Appendix: Layer widths, sheet charge and breakdown field of an InGaAs/InP avalanche diode from capacitance and voltage readings

1. Model and conventions

A separate-absorption-multiplication diode is described by one coordinate. From the p contact to the n contact it holds an undoped InP multiplication layer of width w_m, a charge sheet of zero width with s singly charged donor ions per area, and an undoped InGaAs absorber of width w_a. The contacts have no depletion width. Both materials are given the same permittivity ε = ε_r ε₀, and q is the elementary charge. Fields are magnitudes: E_m in the multiplication layer and E_a in the absorber.

U is the applied reverse bias and V = U + V_bi the total potential drop, with a constant built-in part V_bi. The subscripts RT and B mark reach-through and breakdown. Breakdown is taken to occur when E_m reaches a value E_B that belongs to the given w_m and does not depend on E_a.

2. Forward relations

Below reach-through, electrons neutralise part of the sheet and the absorber is free of field. The drop is then V = E_m w_m. The charge per area on the p contact has magnitude ε E_m, so its derivative with respect to V, multiplied by the area A, gives the capacitance

C₁ = εA/w_m.

Reach-through is the point at which all s ions are exposed while E_a is still zero. Gauss's law gives E_m = F there, with F = qs/ε, and hence

V_RT = F w_m = q s w_m/ε.

Above reach-through, Gauss's law gives E_a = E_m − F. Integration of the field over both layers yields

V = E_m w_m + (E_m − F) w_a = E_m (w_m + w_a) − F w_a.

Since dV/dE_m = w_m + w_a, the capacitance falls to

C₂ = εA/(w_m + w_a).

Setting E_m = E_B gives V_B, and subtracting V_RT gives the operating window

W = V_B − V_RT = (E_B − qs/ε)(w_m + w_a).

The window is open if E_B > qs/ε. The built-in part cancels, so W = U_B − U_RT.

3. Data

The following readings are made for the exercise. They refer to a diode at 300 K with A = 2 × 10⁻⁵ cm². The capacitances are those of the junction alone, and each uncertainty is one standard deviation.

Capacitance below reach-through: C₁ = 0.243 ± 0.002 pF
Capacitance above reach-through: C₂ = 0.0731 ± 0.0005 pF
Bias at the capacitance step: U_RT = 26.7 ± 0.3 V
Bias at breakdown: U_B = 72.1 ± 0.2 V

The static dielectric constant of InP at this temperature is ε_r = 12.34 (compiled value, Rakita 2019). The equal-permittivity premise assigns it to the absorber as well. The built-in part is assumed to be V_bi = 1.0 V.

Problem: find w_m, w_a, s and E_B, with their standard deviations.

4. Inversion

The two capacitances give the widths:

w_m = εA/C₁
w_a = εA (1/C₂ − 1/C₁).

Inserting w_m into the reach-through condition gives

s = ε V_RT/(q w_m) = C₁ V_RT/(qA).

The permittivity has cancelled from s. The window relation gives E_B = F + W/(w_m + w_a), or, in terms of the data,

E_B = [C₁ V_RT + C₂ W]/(εA).

The two terms are the sheet's field step F = C₁ V_RT/(εA) and the absorber field at breakdown, E_a = C₂ W/(εA).

With V_RT = 27.7 V and W = 45.4 V, the values are

w_m = 899 nm
w_a = 2090 nm
s = 2.10 × 10¹² cm⁻²
E_B = 459.9 kV/cm.

The field step is F = 308.0 kV/cm, which is below E_B, so the window is open. The absorber field at breakdown is 151.9 kV/cm.

Four readings fix four parameters. No residual is left, and the agreement of the recalculated window with W is an identity, not a test of the model.

5. How the reading errors carry through

Let the four readings have independent errors with standard deviations σ₁, σ₂, σ_RT and σ_B, in the order of the list above. Hold ε, A and V_bi fixed for now. To first order in the errors, the variance of a result is the sum of the squares of its partial derivatives times the variances of the readings.

For the widths this gives

σ(w_m) = εA σ₁/C₁²
σ(w_a) = εA √(σ₁²/C₁⁴ + σ₂²/C₂⁴).

For the sheet,

σ(s)/s = √[(σ₁/C₁)² + (σ_RT/V_RT)²].

For E_B, the reading U_RT enters twice: it raises V_RT and lowers W. The four derivatives of εA E_B, with respect to C₁, C₂, U_RT and U_B, are V_RT, W, C₁ − C₂ and C₂. Therefore

σ(E_B) = (1/εA) √[V_RT² σ₁² + W² σ₂² + (C₁ − C₂)² σ_RT² + C₂² σ_B²].

The numerical results are

σ(w_m) = 7.4 nm
σ(w_a) = 22 nm
σ(s) = 2.9 × 10¹⁰ cm⁻²
σ(E_B) = 3.7 kV/cm.

Of the four terms under the root for E_B, the one from C₁ is the largest for these data.

6. Correlated results

E_B and F share the readings C₁ and U_RT, so their errors are correlated. Multiplying the matching derivatives gives the covariance

cov(E_B, F) = [V_RT² σ₁² + C₁(C₁ − C₂) σ_RT²]/(εA)².

It is positive because C₁ > C₂. The correlation coefficient is 0.93. The error of E_a = E_B − F follows from

σ²(E_a) = σ²(E_B) + σ²(F) − 2 cov(E_B, F),

which reduces to

σ(E_a) = (1/εA) √[W² σ₂² + C₂² (σ_RT² + σ_B²)].

The result is 1.6 kV/cm. Dropping the covariance would give 5.6 kV/cm. The window itself has σ(W) = √(σ_RT² + σ_B²) = 0.36 V.

7. Errors common to the readings

If ε is multiplied by 1 + η, both widths are multiplied by 1 + η and all fields are divided by it, while s is unchanged. If A is multiplied by 1 + η, the widths and fields change in the same way, and s is divided by 1 + η.

A shift δ of V_bi shifts both F and E_B by δ/w_m. It leaves E_a and W unchanged. For an assumed δ of 0.1 V, the shift of E_B is 1.1 kV/cm, which is smaller than σ(E_B).

8. Consequence for the sheet dose

Consider a second diode with the same w_m, w_a and E_B, whose sheet dose is larger by a fraction x. The forward relations give

ΔV_RT = x F w_m
ΔV_B = −x F w_a
ΔW = −x F (w_m + w_a).

For x = 1 %, reach-through rises by 0.28 V and breakdown falls by 0.64 V. The window narrows by 0.92 V. It closes at the dose s = εE_B/q = 3.14 × 10¹² cm⁻², where the sheet alone takes up the whole breakdown field.

The gap between the two sloping lines, which is the window W, shrinks steadily as the dose grows and closes at the right-hand end of the plot. The lines show V_B and V_RT against s, with w_m = 899 nm, w_a = 2090 nm and E_B = 459.9 kV/cm held fixed. The vertical line marks the dose found from the readings.

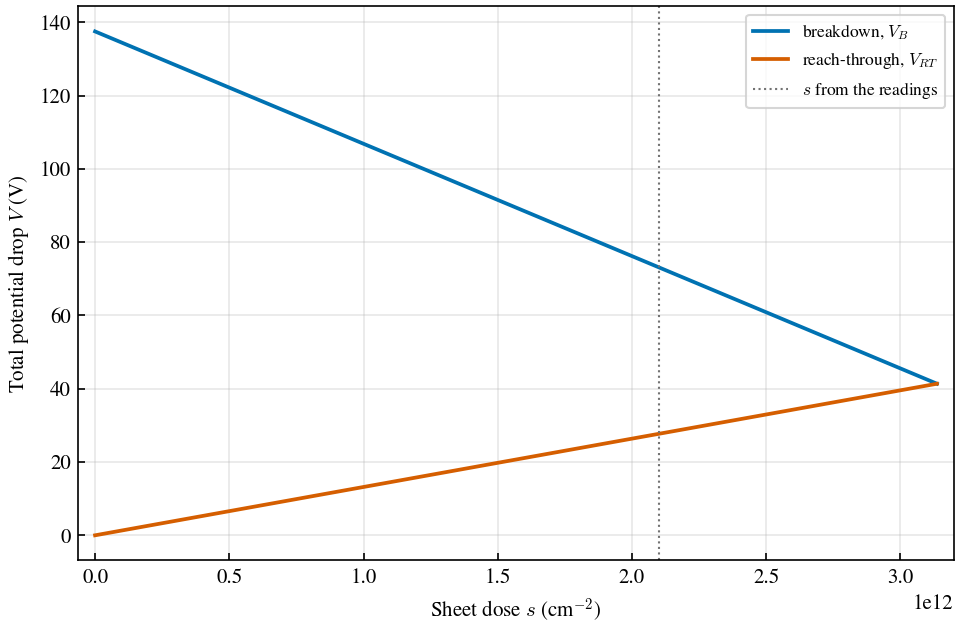

